# A bead released in an optical trap: Itô calculus and closed moment equations

## Problem

I follow one coordinate $x$ of a silica bead held in water by an optical trap, with $x=0$ at the trap centre. I treat this as a model system: a sphere of assumed radius $R$ = 500 nm in an unbounded fluid of assumed viscosity $\eta$ = 0.001 Pa s, bound by the potential $U=\kappa x^2/2$ with an assumed stiffness $\kappa$ = 1.0 × 10⁻⁵ N/m. Every numerical result below belongs to this model. The temperature is $T$ = 300 K. At $t=0$ the bead is released from $x_0$ = 60 nm, and the trap stays fixed afterwards.

My premises are these. The bead has no inertia. The friction is the instantaneous Stokes drag with coefficient $\gamma=6\pi\eta R$. The potential is harmonic at every $x$. The fluid exerts a Gaussian white-noise force of constant strength and brings the bead to thermal equilibrium at $T$. The force balance, divided by $\gamma$, is then

$$dx=-kx\,dt+\sqrt{2D}\,dW,\qquad k=\frac{\kappa}{\gamma}. \tag{1}$$

Here $k$ is a relaxation rate, distinct from Boltzmann's constant $k_B$, and the diffusion coefficient $D$ is to be fixed by the equilibrium premise. I set myself six tasks.

1. Derive the Itô isometry and the Itô formula, and evaluate $\int_0^t W\,dW$.
2. Derive closed equations for the moments of $x$, and solve them for $\langle x\rangle$, $\langle x^2\rangle$ and $\langle x^4\rangle$.
3. Find $\gamma$, $k$ and $D$. Tabulate the mean position, its standard deviation, the mean square position and the mean trap energy at $t$ = 0.25, 0.5, 1 and 3 ms.
4. Find the time $t_*$ at which the mean trap energy exceeds its equilibrium value by the fraction $\varepsilon$ = 10 %.
5. Find how many independent releases give $\langle x^2\rangle$ at the observation time $t_o$ = 1 ms with a relative standard error of at most $\delta$ = 2 %.
6. A path from $0$ to $t_o$ is recorded in $N$ = 100 equal steps. Compare the heat given to the fluid with the sum of trap force times displacement, the force being taken at the start of each step. Do so for this $N$ and for $N\to\infty$, and find the fluctuations in that limit.

## Conventions

Angular brackets denote the average over realisations of the noise. The Wiener process $W$ starts at $W(0)=0$ and has independent Gaussian increments. An increment $\Delta W$ over a time $h$ has

$$\langle\Delta W\rangle=0,\qquad\langle\Delta W^2\rangle=h,\qquad\langle\Delta W^4\rangle=3h^2.$$

Thus $W$ has the unit $\mathrm{s}^{1/2}$ and $\sqrt{2D}$ has the unit $\mathrm{m\,s}^{-1/2}$, which makes each term of (1) a length.

I divide $[0,t]$ into $N$ steps of length $h=t/N$ and write $t_i=ih$, $g_i=g(t_i)$ and $\Delta W_i=W(t_{i+1})-W(t_i)$. Sums run over $i=0,\dots,N-1$. I take every integrand $g$ to be continuous in mean square and nonanticipating, which means that $g(s)$ is determined by the path of $W$ up to the time $s$. Then $\langle g^2\rangle$ is bounded on $[0,t]$, and $g_i$ is independent of $\Delta W_i$. The Itô integral is the mean-square limit of the sum with the integrand at the left end of each step:

$$\int_0^t g\,dW=\lim_{N\to\infty}\sum_i g_i\,\Delta W_i. \tag{2}$$

## Solution

### 1. The rules of the calculus

**The meaning of $(dW)^2=dt$.** The variable $\Delta W_i^2-h$ has mean zero and mean square $3h^2-2h^2+h^2=2h^2$. I multiply it by $g_i$, sum, square and average. In a cross term with $i<j$, the factor $\Delta W_j^2-h$ is independent of all the other factors and has mean zero, so the term vanishes. The diagonal terms give

$$\Big\langle\Big[\sum_i g_i\,(\Delta W_i^2-h)\Big]^2\Big\rangle=2h^2\sum_i\langle g_i^2\rangle\le\frac{2t^2}{N}\max_s\langle g^2(s)\rangle .$$

The bound tends to zero as $N\to\infty$. Hence, in mean square,

$$\sum_i g_i\,\Delta W_i^2\;\to\;\int_0^t g\,ds. \tag{3}$$

I use $(dW)^2=dt$ as shorthand for (3).

**The isometry.** Each term of the sum in (2) has the mean $\langle g_i\rangle\langle\Delta W_i\rangle=0$. In the square of the sum, a cross term with $i<j$ contains the independent factor $\Delta W_j$ and averages to zero. What remains is

$$\Big\langle\Big(\sum_i g_i\,\Delta W_i\Big)^2\Big\rangle=\sum_i\langle g_i^2\rangle\,h .$$

The same identity, applied to the difference of two step approximations of $g$, shows that the sums converge in mean square, because $g$ is continuous in mean square. The mean and the mean square therefore pass to the limit:

$$\Big\langle\int_0^t g\,dW\Big\rangle=0,\qquad\Big\langle\Big(\int_0^t g\,dW\Big)^2\Big\rangle=\int_0^t\langle g^2\rangle\,ds. \tag{4}$$

The second relation is the Itô isometry.

**The Itô formula.** Let $dx=a\,dt+b\,dW$, and let $f(x,t)$ be a function along the path. I take $a$, $b$ and $f$ to be polynomials in $x$ with coefficients smooth in $t$, and I require the moments of $x$ of every order to be bounded on $[0,t]$. A prime denotes $\partial/\partial x$, $f_t$ denotes $\partial f/\partial t$, and orders in $h$ refer to root-mean-square size. Over one step $\Delta x=b\,\Delta W+O(h)$, which is of order $h^{1/2}$. Taylor's theorem gives

$$\Delta f=f_t\,h+f'\,\Delta x+\tfrac12 f''\,\Delta x^2+O(h^{3/2}),$$

with $\Delta x^2=b^2\Delta W^2+O(h^{3/2})$ and all coefficients taken at the start of the step.

Now I add the $N$ steps. The remainders total at most a quantity of order $Nh^{3/2}=t\,h^{1/2}$, which tends to zero. The terms $f_t h$ give $\int f_t\,ds$. The terms $f'\Delta x$ give $\int af'\,ds+\int bf'\,dW$. The quadratic terms give $\tfrac12\int b^2f''\,ds$ by (3). In differential form this is the Itô formula,

$$df=\Big(f_t+af'+\tfrac12 b^2f''\Big)dt+bf'\,dW. \tag{5}$$

I call $\tfrac12 b^2f''$ the Itô term.

**The integral of $W$.** With $x=W$, so that $a=0$ and $b=1$, and with $f=x^2$, formula (5) reads $d(W^2)=dt+2W\,dW$. Integration from $W(0)=0$ gives

$$\int_0^t W\,dW=\frac{W(t)^2-t}{2}. \tag{6}$$

I check this against (4). The right side of (6) has mean zero, as required. Its mean square is $(3t^2-2t^2+t^2)/4=t^2/2$, and the isometry gives the same value, $\int_0^t\langle W^2\rangle\,ds=\int_0^t s\,ds=t^2/2$.

### 2. The moments of the position

For the bead, $a=-kx$ and $b^2=2D$. I first establish that the moments are bounded. For $f=e^{kt}x$ the second derivative vanishes, and (5) reduces to the ordinary product rule, which needs no premise on the moments. It gives $d(e^{kt}x)=\sqrt{2D}\,e^{kt}dW$, or

$$x(t)=x_0e^{-kt}+\sqrt{2D}\int_0^t e^{-k(t-s)}\,dW(s). \tag{7}$$

The integrand is not random, so the integral is a mean-square limit of sums of independent Gaussian variables. Hence $x(t)$ is Gaussian, with a variance that is finite by (4), and its moments of every order are bounded on $[0,t]$.

I may therefore put $f=x^n$ in (5):

$$d(x^n)=\big[-nk\,x^n+n(n-1)D\,x^{n-2}\big]dt+n\sqrt{2D}\,x^{n-1}dW .$$

The last term averages to zero by (4). For the moments $m_n=\langle x^n\rangle$, with $m_0=1$ and with the second term absent for $n=1$, I obtain

$$\frac{dm_n}{dt}=-nk\,m_n+n(n-1)D\,m_{n-2},\qquad m_n(0)=x_0^n. \tag{8}$$

The equation for $m_n$ contains no moment higher than $m_n$, so the set is closed at every order and can be solved from the bottom up. A cubic term $-\lambda x^3$ in the drift would add $-n\lambda\,m_{n+2}$ to the right side and couple each moment to a higher one.

For $n=1$ the solution is the mean position, which I call $\mu$:

$$\mu(t)=m_1(t)=x_0e^{-kt}.$$

For $n=2$ the equation is $dm_2/dt=-2k\,m_2+2D$. Multiplying by $e^{2kt}$ turns it into $d(e^{2kt}m_2)/dt=2D\,e^{2kt}$, and integration from $m_2(0)=x_0^2$ gives

$$\langle x^2(t)\rangle=x_0^2\,e^{-2kt}+\frac Dk\big(1-e^{-2kt}\big). \tag{9}$$

The first term is $\mu^2$, so the second is the variance $v=m_2-\mu^2$. The isometry applied to (7) gives the variance by a second route:

$$v(t)=2D\int_0^t e^{-2k(t-s)}\,ds=\sigma^2\big(1-e^{-2kt}\big),\qquad\sigma^2\equiv\frac Dk. \tag{10}$$

For $n=4$ the equation is $dm_4/dt=-4k\,m_4+12D\,m_2$. I try the Gaussian form $m_4=\mu^4+6\mu^2v+3v^2$. With $d\mu/dt=-k\mu$ and $dv/dt=-2kv+2D$, its derivative is

$$-4k\big(\mu^4+6\mu^2v+3v^2\big)+12D\big(\mu^2+v\big),$$

which is the required right side. The trial form also starts at $x_0^4$, so it is the solution. Subtracting $m_2^2=(\mu^2+v)^2$ leaves

$$\operatorname{Var}(x^2)=m_4-m_2^2=4\mu^2v+2v^2. \tag{11}$$

I check (11) with the isometry for a random integrand. Formula (5) with $f=e^{2kt}x^2$ gives $df=2De^{2kt}dt+2\sqrt{2D}\,e^{2kt}x\,dW$. After integration the nonrandom terms reproduce (9), and the rest is

$$x^2(t)-m_2(t)=2\sqrt{2D}\int_0^t e^{-2k(t-s)}x(s)\,dW(s).$$

I write $m_2(s)=\sigma^2+(x_0^2-\sigma^2)e^{-2ks}$ and $q=e^{-2kt}$. Then (4) yields

$$\operatorname{Var}(x^2)=8D\int_0^t e^{-4k(t-s)}m_2(s)\,ds=2\sigma^4(1-q^2)+4\sigma^2(x_0^2-\sigma^2)\,q(1-q).$$

This rearranges to $4x_0^2q\,\sigma^2(1-q)+2\sigma^4(1-q)^2$, which is (11) because $\mu^2=x_0^2q$ and $v=\sigma^2(1-q)$.

### 3. The numbers for the bead

As $t\to\infty$, (9) tends to $D/k$. The equipartition theorem, for a classical coordinate in a harmonic potential at equilibrium, requires $\kappa\langle x^2\rangle/2=k_BT/2$. Equating the two values and using $k=\kappa/\gamma$ fixes the noise strength:

$$\sigma^2=\frac{k_BT}{\kappa},\qquad D=\frac{k_BT}{\gamma},\qquad\kappa D=k\,k_BT. \tag{12}$$

The middle relation is the Einstein relation. I now insert the data, using 1 Pa s m = 1 N s/m = 1 kg/s.

- Thermal energy: $k_BT$ = 4.14 × 10⁻²¹ J.
- Friction coefficient: $\gamma$ = 6π × (0.001 Pa s) × (5.00 × 10⁻⁷ m) = 9.42 × 10⁻⁹ kg/s.
- Relaxation rate: $k$ = (1.0 × 10⁻⁵ N/m)/(9.42 × 10⁻⁹ N s/m) = 1060 s⁻¹, so that $1/k$ = 0.942 ms.
- Diffusion coefficient: $D$ = (4.14 × 10⁻²¹ J)/(9.42 × 10⁻⁹ N s/m) = 4.39 × 10⁻¹³ m²/s = 439 nm²/ms.
- Equilibrium variance: $\sigma^2$ = (439.5 nm²/ms)/(1.061 ms⁻¹) = 414 nm², so that $\sigma$ = 20.4 nm.

At the observation time, $kt_o$ = 1.061 and $e^{-2kt_o}$ = 0.1198. Equation (9) becomes

$\langle x^2(t_o)\rangle$ = (3600 nm²) × 0.1198 + (414.2 nm²) × 0.8802 = 431 nm² + 365 nm² = **796 nm²**.

The source $2D$ in the equation for $m_2$ is the Itô term. Deleting it would leave $m_2=\mu^2$, so the second contribution, a share of 45.8 % of the total at $t_o$, is due to this term.

The mean square position levels off at $\sigma^2$ = 414 nm², whereas $\mu^2$, all that would remain without the Itô term, decays to zero. The figure shows (9) and its two parts against time for $x_0$ = 60 nm and $k$ = 1.06 ms⁻¹. The variance $v$ overtakes $\mu^2$ at $t$ = 1.07 ms, just after $t_o$, and is the larger part from then on.

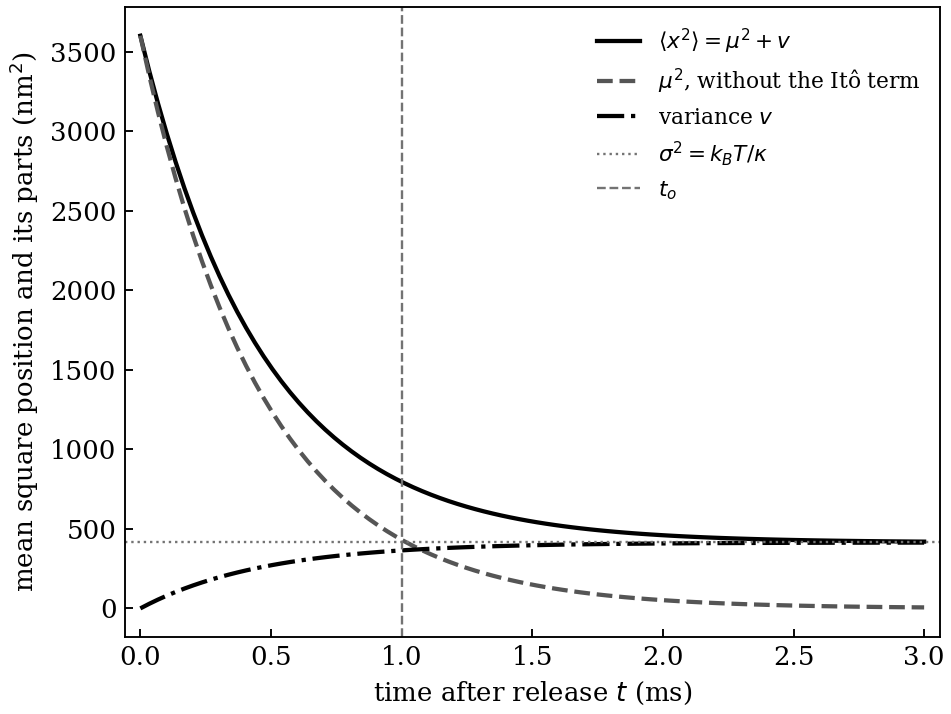

The mean trap energy follows from $\langle U\rangle=\kappa m_2/2$, or $\langle U\rangle/k_BT=m_2/(2\sigma^2)$. The four requested times and the two ends of the relaxation give this table.

| $t$ (ms) | $\mu$ (nm) | $\sqrt v$ (nm) | $\langle x^2\rangle$ (nm²) | $\langle U\rangle/k_BT$ |
|---|---|---|---|---|
| 0 | 60.0 | 0 | 3600 | 4.35 |
| 0.25 | 46.0 | 13.1 | 2288 | 2.76 |
| 0.5 | 35.3 | 16.5 | 1517 | 1.83 |
| 1 | 20.8 | 19.1 | 796 | 0.961 |
| 3 | 2.49 | 20.3 | 420 | 0.507 |
| ∞ | 0 | 20.4 | 414 | 1/2 |

### 4. The relaxation of the energy

Multiplying (9) by $\kappa/2$ and using (12), I find

$$\langle U(t)\rangle=\frac{k_BT}{2}\Big[1+\Big(\frac{x_0^2}{\sigma^2}-1\Big)e^{-2kt}\Big]. \tag{13}$$

The excess energy decays at the rate $2k$, twice the rate of the mean position. Here $x_0^2/\sigma^2$ = 8.69 exceeds 1, so the mean energy falls monotonically towards $k_BT/2$. I set the second term in the square bracket equal to $\varepsilon$ and solve for the time:

$$t_*=\frac1{2k}\ln\frac{x_0^2/\sigma^2-1}{\varepsilon}.$$

With the data, $t_*$ = (0.471 ms) × ln(76.9) = **2.05 ms**.

### 5. The number of releases

I estimate $\langle x^2(t_o)\rangle$ by averaging $x^2(t_o)$ over $n_r$ independent releases, and I take the position readings to be free of error. The variances of independent readings add, so the average has the variance $\operatorname{Var}(x^2)/n_r$. Its relative standard error is at most $\delta$ when

$$n_r\ge\frac{\operatorname{Var}(x^2)}{\delta^2m_2^2}=\frac{4\mu^2v+2v^2}{\delta^2(\mu^2+v)^2}.$$

At $t_o$, equation (11) gives

$\operatorname{Var}(x^2)$ = 4 × (431 nm²) × (365 nm²) + 2 × (365 nm²)² = 8.95 × 10⁵ nm⁴.

A single reading of $x^2$ thus has a standard deviation of 946 nm², which is 1.19 times its mean. The smallest whole number that meets the condition is $n_r$ = **3532**.

### 6. The heat and the sum of force times displacement

The trap is fixed, so no external work is done after the release. By the first law, the heat given to the fluid along a path is the loss of trap energy,

$$Q=\frac\kappa2\big[x_0^2-x^2(t)\big].$$

The sum to be compared with it is $S_N=-\kappa\sum_i x_i\,\Delta x_i$, where $\Delta x_i=x_{i+1}-x_i$. I use the algebraic identity $x_i\,\Delta x_i=\tfrac12(x_{i+1}^2-x_i^2)-\tfrac12\Delta x_i^2$. Its first part telescopes, which leaves

$$S_N=Q+\frac\kappa2\sum_i\Delta x_i^2. \tag{14}$$

If I take the force at the mean position $(x_i+x_{i+1})/2$ of each step instead, each term is $-\kappa(x_{i+1}^2-x_i^2)/2$, and the sum equals $Q$ for every $N$.

**The limit of fine sampling.** Since $\Delta x_i^2=2D\,\Delta W_i^2+O(h^{3/2})$, equation (3) gives $\sum_i\Delta x_i^2\to2Dt$. With (12), the limit of (14) is

$$S=-\kappa\int_0^t x\,dx=Q+\kappa Dt=Q+kt\,k_BT. \tag{15}$$

The excess of $S$ over the heat is therefore not random, and it grows linearly in time at the rate $\kappa D$ = 4.39 × 10⁻¹⁸ J/s. At $t_o$ the mean heat is

$\langle Q\rangle$ = ½ × (1.0 × 10⁻⁵ N/m) × (2.80 × 10⁻¹⁵ m²) = 1.40 × 10⁻²⁰ J = **3.39 $k_BT$**.

The excess is $\kappa Dt_o$ = **1.06 $k_BT$**, so that $\langle S\rangle$ = 4.45 $k_BT$.

**The finite record.** Applied over one step, (7) gives $x_{i+1}=r\,x_i+\xi_i$ with $r=e^{-kh}$. The term $\xi_i$ is independent of $x_i$ and has mean zero, and by (10) its variance is $\sigma^2(1-r^2)$. Hence

$$\langle\Delta x_i^2\rangle=(1-r)^2\,m_2(t_i)+\sigma^2(1-r^2),\qquad m_2(t_i)=\sigma^2+(x_0^2-\sigma^2)\,r^{2i}.$$

The parts independent of $i$ combine to $2\sigma^2(1-r)$ per step. The rest is a geometric series, with $\sum_i r^{2i}=(1-e^{-2kt})/(1-r^2)$. Using $(1-r)^2/(1-r^2)=\tanh(kh/2)$, I obtain

$$\langle S_N-Q\rangle=\kappa N\sigma^2\big(1-e^{-kh}\big)+\frac\kappa2\big(x_0^2-\sigma^2\big)\big(1-e^{-2kt}\big)\tanh\frac{kh}{2}. \tag{16}$$

As $h\to0$ at fixed $t=Nh$, the first term tends to $\kappa\sigma^2kt=\kappa Dt$ and the second to zero, in agreement with (15). For the given record $h$ = 0.0100 ms and $kh$ = 0.0106. Equation (16) then gives a mean excess of **1.07 $k_BT$**, which lies 1.2 % above its limit.

**The fluctuations.** Inserting (1) into the integral in (15) splits $S$ into a drift part $A$ and a noise part $M$:

$$S=A-M,\qquad A=\kappa k\int_0^t x^2\,ds,\qquad M=\kappa\sqrt{2D}\int_0^t x\,dW.$$

By (4), $\langle M\rangle=0$. Both $\langle A\rangle$ and $\langle M^2\rangle$ are set by the time integral of (9),

$$J=\int_0^t m_2\,ds=\sigma^2t+\frac{x_0^2-\sigma^2}{2k}\big(1-e^{-2kt}\big).$$

The mean is $\langle S\rangle=\kappa kJ=\kappa Dt+\kappa(x_0^2-m_2)/2$, which is the average of (15). The isometry and (12) give the mean square of the noise part:

$$\langle M^2\rangle=2D\kappa^2J=2k_BT\,\langle S\rangle. \tag{17}$$

At $t_o$ I find $J$ = 1740 nm² ms, and the root-mean-square value of $M$ is 1.24 × 10⁻²⁰ J = **2.98 $k_BT$**.

By (15), $S$ and $Q$ differ by a nonrandom amount and have the same standard deviation. From the definition of $Q$ and from (11), it is $\tfrac\kappa2\sqrt{\operatorname{Var}(x^2)}$ = 4.73 × 10⁻²¹ J = **1.14 $k_BT$**, which is smaller than the root-mean-square value of $M$. Since $\operatorname{Var}S=\operatorname{Var}A+\langle M^2\rangle-2\operatorname{Cov}(A,M)$, the covariance of $A$ and $M$ at $t_o$ is positive, and their fluctuations partly cancel in the heat.